# The BCS critical temperature

## Problem 1. The gap equation at finite temperature

**Lecturer:** Take a uniform electron system with no magnetic field and no current. The band energy $\xi_{\mathbf k}=\xi_{-\mathbf k}$ is measured from the chemical potential, and the Hamiltonian is

$$H=\sum_{\mathbf k\sigma}\xi_{\mathbf k}\,c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}-V{\sum_{\mathbf k,\mathbf k'}}'\,b^\dagger_{\mathbf k}b_{\mathbf k'},\qquad b_{\mathbf k}=c_{-\mathbf k\downarrow}c_{\mathbf k\uparrow}.$$

Primed sums run over the shell $|\xi|<\hbar\omega_D$, where $\omega_D$ is the Debye frequency, and $V>0$ is a constant energy. The sample is large enough for sums to become integrals. Its density of states per spin direction, $N_0$, is constant across the shell, and $\lambda=N_0V$ is the dimensionless coupling. In mean-field theory, find the equation for $\Delta=V\sum'_{\mathbf k}\langle b_{\mathbf k}\rangle$ at temperature $T$. Choose the phase so that $\Delta$ is real and non-negative, and write $\beta=1/k_BT$.

### Solution

**Student:** The interaction contains four fermion operators. What do you discard to make it solvable?

**Lecturer:** Write each $b_{\mathbf k}$ as its average plus a fluctuation, and drop the product of two fluctuations. That is the mean-field premise. The interaction becomes

$$\frac{\Delta^2}{V}-\Delta{\sum_{\mathbf k}}'\,\bigl(b^\dagger_{\mathbf k}+b_{\mathbf k}\bigr),$$

so each pair of orbitals $(\mathbf k\uparrow,-\mathbf k\downarrow)$ is a separate problem with four states. The two singly occupied states have energy $\xi$. The empty and doubly occupied states are mixed by the matrix

$$\begin{pmatrix}0&-\Delta\\-\Delta&2\xi\end{pmatrix},$$

whose eigenvalues are $\xi\pm E$, with $E=\sqrt{\xi^2+\Delta^2}$. The partition function of the pair of orbitals is therefore

$$Z_{\mathbf k}=e^{-\beta\xi}\,(2+2\cosh\beta E)=4e^{-\beta\xi}\cosh^2\frac{\beta E}{2}.$$

Apart from terms independent of $\Delta$, the grand potential is

$$\Omega=\frac{\Delta^2}{V}-\frac{2}{\beta}{\sum_{\mathbf k}}'\ln\cosh\frac{\beta E_{\mathbf k}}{2}.$$

Differentiate, using $\partial E/\partial\Delta=\Delta/E$, and turn the sum into an integral:

$$\frac{\partial\Omega}{\partial\Delta}=2N_0\Delta\left[\frac1\lambda-G(\Delta,T)\right],\qquad G(\Delta,T)=\int_0^{\hbar\omega_D}\frac{\tanh(\beta E/2)}{E}\,d\xi. \tag{1}$$

**Student:** You defined $\Delta$ by an average. Why should it make $\Omega$ stationary?

**Lecturer:** The derivative of $\Omega$ equals the thermal average of the derivative of the mean-field Hamiltonian, which is $2\Delta/V-2\sum'_{\mathbf k}\langle b_{\mathbf k}\rangle$. This vanishes when the definition of $\Delta$ is met. Hence either $\Delta=0$, or $\Delta$ obeys the gap equation

$$\frac1\lambda=G(\Delta,T). \tag{2}$$

**Student:** Electrons have two spin directions. Haven't you lost a factor of 2?

**Lecturer:** Each $\mathbf k$ labels one pair of orbitals, which already contains both spins. The sum over $\mathbf k$ thus becomes $N_0\int d\xi$ with $N_0$ counted per spin. The factor 2 multiplying $G$ in (1) comes from folding the range $\xi<0$ onto $\xi>0$.

## Problem 2. The linearized equation

**Lecturer:** Show that for each $\lambda>0$ there is a single temperature $T_c$ that separates $\Delta>0$ from $\Delta=0$, and find its equation. Take the equilibrium state to be the self-consistent solution with the lowest $\Omega$.

### Solution

**Student:** But $\Delta=0$ is a solution at every temperature. Why would the system leave it?

**Lecturer:** The sign of the bracket in (1) decides. For $u>0$,

$$\frac{d}{du}\frac{\tanh u}{u}=\frac{2u-\sinh 2u}{2u^2\cosh^2u}<0,$$

because $\sinh 2u>2u$. So $G$ falls strictly as $\Delta$ grows, and it tends to zero since $G<\hbar\omega_D/\Delta$. Its largest value lies at $\Delta=0$, where the substitution $x=\beta\xi/2$ gives

$$G(0,T)=I(X)\equiv\int_0^X\frac{\tanh x}{x}\,dx,\qquad X=\frac{\hbar\omega_D}{2k_BT}.$$

The integrand is positive and behaves as $1/x$ at large $x$, so $I$ rises strictly from zero to infinity as the temperature falls. It passes $1/\lambda$ once, and this defines $T_c$:

$$\frac1\lambda=I(X_c),\qquad X_c=\frac{\hbar\omega_D}{2k_BT_c}. \tag{3}$$

Above $T_c$ the bracket in (1) is positive for all $\Delta$, and the minimum of $\Omega$ is at $\Delta=0$. Below $T_c$ the bracket starts negative and changes sign once. Then $\Omega$ falls from $\Delta=0$ to a minimum at the nonzero root of (2).

**Student:** Setting $\Delta=0$ inside $G$ seems to presume that the gap opens continuously. Couldn't it jump?

**Lecturer:** A jump would need a root of (2) with $\Delta>0$ at $T_c$ itself. But there $G(\Delta,T_c)<G(0,T_c)=1/\lambda$, so no such root exists. The gap goes to zero continuously, and the linearized equation (3) locates the transition.

## Problem 3. The logarithm and its remainder

**Lecturer:** Write $I(X)=\ln X+C+r(X)$, where $C$ is a constant and $r$ vanishes as $X\to\infty$. Express $C$ as an integral and bound $r$.

### Solution

**Student:** I would replace the integrand by $1$ below $x=1$ and by $1/x$ above it. That gives $1+\ln X$ for $X>1$. Why work harder for a constant beside a large logarithm?

**Lecturer:** Solving (3) for $T_c$ exponentiates that constant. Your value would multiply $T_c$ by $e^{1-C}$, however large $X$ is. To find $C$, integrate by parts:

$$I(X)=\tanh X\,\ln X-\int_0^X\frac{\ln x}{\cosh^2x}\,dx.$$

The boundary term at zero vanishes because $x\ln x\to0$. At large $X$ the product $(1-\tanh X)\ln X$ tends to zero, so $I(X)-\ln X$ tends to

$$C=-\int_0^\infty\frac{\ln x}{\cosh^2x}\,dx. \tag{4}$$

**Student:** That is a limit, and my $X$ is finite. How much is left over?

**Lecturer:** The derivative of $I(X)-\ln X$ is $(\tanh X-1)/X$. Integrating it from $X$ to infinity gives

$$r(X)=\int_X^\infty\frac{1-\tanh x}{x}\,dx.$$

Now use $0<1-\tanh x=2/(e^{2x}+1)<2e^{-2x}$, together with $1/x\le1/X$:

$$0<r(X)<\frac{e^{-2X}}{X}. \tag{5}$$

This bound holds for every $X>0$.

## Problem 4. The constant

**Lecturer:** Evaluate (4) by means of

$$J(s)=\int_0^\infty\frac{x^s}{\cosh^2x}\,dx,\qquad C=-J'(0).$$

You may use the known values $\zeta(0)=-\tfrac12$ and $\zeta'(0)=-\tfrac12\ln2\pi$ of the Riemann zeta function. You may also use $\Gamma'(1)=-\gamma$, where $\gamma\approx$ 0.5772 is Euler's constant.

### Solution

**Lecturer:** For $x>0$, differentiating the geometric series for $\tanh x$ gives

$$\frac1{\cosh^2x}=4\sum_{n=1}^\infty(-1)^{n-1}\,n\,e^{-2nx}.$$

The integral of $x^se^{-2nx}$ over positive $x$ is $\Gamma(s+1)/(2n)^{s+1}$. The remaining alternating sum is $\sum_n(-1)^{n-1}n^{-s}=(1-2^{1-s})\zeta(s)$, so

$$J(s)=2^{1-s}\,\Gamma(s+1)\,\bigl(1-2^{1-s}\bigr)\,\zeta(s). \tag{6}$$

**Student:** At $s=0$ your sum reads $1-1+1-\dots$, which diverges. You can't integrate term by term there.

**Lecturer:** Do it for $s>1$, where the sum converges absolutely and the interchange is allowed. The integral $J(s)$ is analytic for $\operatorname{Re}s>-1$. So is the right side of (6), because the zero of $1-2^{1-s}$ cancels the pole of $\zeta$ at $s=1$. By the identity theorem, (6) holds throughout that half-plane.

At $s=0$ it gives $J(0)=2\cdot1\cdot(-1)\cdot(-\tfrac12)=1$. The logarithmic derivatives of the four factors, taken in order, add up to

$$J'(0)=-\ln2-\gamma-2\ln2+\ln2\pi=\ln\frac\pi4-\gamma.$$

Therefore $C=\ln(4e^\gamma/\pi)\approx$ 0.8188, and

$$I(X)=\ln\frac{4e^\gamma X}{\pi}+r(X). \tag{7}$$

Your two-piece integrand would have multiplied $T_c$ by 1.20.

## Problem 5. The critical temperature

**Lecturer:** Solve (3) for $T_c$ at weak coupling, and bound the error in terms of $\lambda$.

### Solution

**Lecturer:** Insert (7) into (3), with $X_c=\hbar\omega_D/2k_BT_c$:

$$\frac1\lambda=\ln\frac{2e^\gamma\,\hbar\omega_D}{\pi k_BT_c}+r(X_c). \tag{8}$$

Exponentiating gives

$$T_c=T_0\,e^{r(X_c)},\qquad k_BT_0=\frac{2e^\gamma}{\pi}\,\hbar\omega_D\,e^{-1/\lambda}.$$

**Student:** That is circular. To drop $r$ you need a large $X_c$, and $X_c$ contains the temperature you are looking for.

**Lecturer:** Since $\tanh x<x$, we have $I(X)<X$. Equation (3) then forces $X_c>1/\lambda$ before anything is solved. The bound in (5) decreases with $X$, so

$$0<\ln\frac{T_c}{T_0}<\lambda\,e^{-2/\lambda}. \tag{9}$$

Thus $T_c/T_0\to1$ as $\lambda\to0$, and the weak-coupling result is

$$\boxed{\,k_BT_c=\frac{2e^\gamma}{\pi}\,\hbar\omega_D\,\exp\!\left(-\frac1{N_0V}\right)} \tag{10}$$

with $2e^\gamma/\pi\approx$ 1.134. Its premises are mean-field pairing, a constant attraction within the shell, a constant density of states per spin, and $\lambda e^{-2/\lambda}\ll1$.

**Student:** I want to see (9) checked against the unexpanded integral.

**Lecturer:** Solving (3) numerically at $\lambda=1/2$ gives $T_c/T_0=$ 1.0004, below the bound of 1.0092. At $\lambda=1$ it gives 1.07, below the bound of 1.14.

The plot below follows $T_c/T_0$ from (3) as a function of $\lambda$, the only parameter on which this ratio depends, together with the upper bound $\exp(\lambda e^{-2/\lambda})$ from (9). The numerical solution stays between 1 and the bound, and it approaches 1 faster than the bound does as the coupling weakens. Below $\lambda=1/2$ you cannot tell it from the weak-coupling result (10) on this scale.

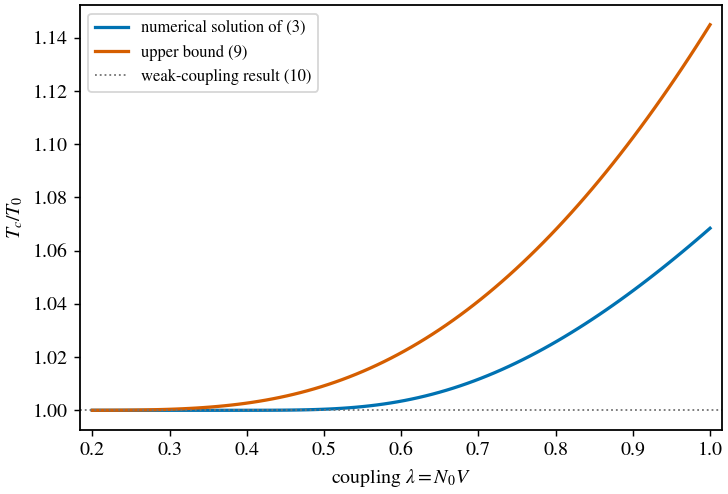

**Student:** If the coupling is weak, why not expand $T_c$ in powers of $\lambda$?

**Lecturer:** For every $n$, the ratio $e^{-1/\lambda}/\lambda^n$ tends to zero as $\lambda\to0^+$. Every coefficient of such a series would vanish, although $T_c$ is positive for each $\lambda>0$.

## Problem 6. Eliminating the coupling

**Lecturer:** Find the gap $\Delta_0$ at zero temperature and compare it with $k_BT_c$.

### Solution

**Student:** With $\lambda$ free, (10) can be made to fit any low transition temperature. What does the model then predict?

**Lecturer:** The same $\lambda$ fixes the gap. A singly occupied state lies $E$ above the lowest state of its pair of orbitals, so $\Delta_0$ is the smallest energy of one such excitation. As $T\to0$ the hyperbolic tangent in (2) tends to 1, and

$$\frac1\lambda=\int_0^{\hbar\omega_D}\frac{d\xi}{\sqrt{\xi^2+\Delta_0^2}}=\operatorname{arsinh}\frac{\hbar\omega_D}{\Delta_0},\qquad \Delta_0=\frac{\hbar\omega_D}{\sinh(1/\lambda)}. \tag{11}$$

Divide by $k_BT_c=k_BT_0e^{r(X_c)}$. Both $\hbar\omega_D$ and the leading factor $e^{-1/\lambda}$ cancel:

$$\frac{2\Delta_0}{k_BT_c}=2\pi e^{-\gamma}\,\frac{e^{-r(X_c)}}{1-e^{-2/\lambda}}. \tag{12}$$

As $\lambda\to0$ this tends to $2\pi e^{-\gamma}\approx$ 3.528, which contains no parameter of the model.

## Problem 7. A model for gallium

**Lecturer:** Let a model metal stand in for gallium. Give it an assumed transition temperature of 1.08 K and an assumed Debye temperature $\Theta_D=\hbar\omega_D/k_B$ of 320 K, so that the results belong to this model. Find $\lambda$ and $\Delta_0$. Then find how $T_c$ responds to a rise of 10% in $\lambda$, and to a change of the atomic mass $M$ from 69 amu to 71 amu. For the mass change, assume that $\omega_D\propto M^{-1/2}$, that $\lambda$ stays fixed, and that the values above belong to the lighter mass.

### Solution

**Student:** First show me that I may drop the remainder.

**Lecturer:** Here $X_c=\Theta_D/2T_c=$ 148, so (5) puts $r(X_c)$ below 1.4 × 10⁻¹³¹. Dropping it from (8) leaves

$$\frac1\lambda=\ln\frac{2e^\gamma\,\Theta_D}{\pi T_c}.$$

The logarithm is 5.817, and hence $\lambda=N_0V=$ 0.172. With $\hbar\omega_D=$ 27.6 meV, equation (11) gives $\Delta_0=$ 0.164 meV.

**Student:** The edge of the shell was a choice. Suppose I double the cutoff and keep the same $T_c$.

**Lecturer:** Then $1/\lambda$ grows by $\ln2$, and the coupling becomes 0.154. The inferred coupling thus depends on the cutoff that goes with it. The gap changes by less than one part in $10^4$, because the last factor in (12) lies that close to 1 for both choices.

**Student:** If a doubled cutoff moves $\lambda$ so little, the formula must be very sensitive when I run it forward.

**Lecturer:** At fixed cutoff, (10) gives

$$\frac{\partial\ln T_c}{\partial\ln\lambda}=\frac1\lambda,$$

which is 5.82 for the original parameters. Raising $\lambda$ by 10%, to 0.189, takes $T_c$ to 1.83 K, a rise of 70%.

**Student:** Does the exponential amplify the change of mass too?

**Lecturer:** No, because at fixed $\lambda$ equation (3) fixes $X_c$. That makes $T_c$ proportional to $\omega_D$, and so to $M^{-1/2}$. Going from 69 amu to 71 amu multiplies $T_c$ by 0.9858, which lowers the model's critical temperature from 1.08 K to 1.065 K.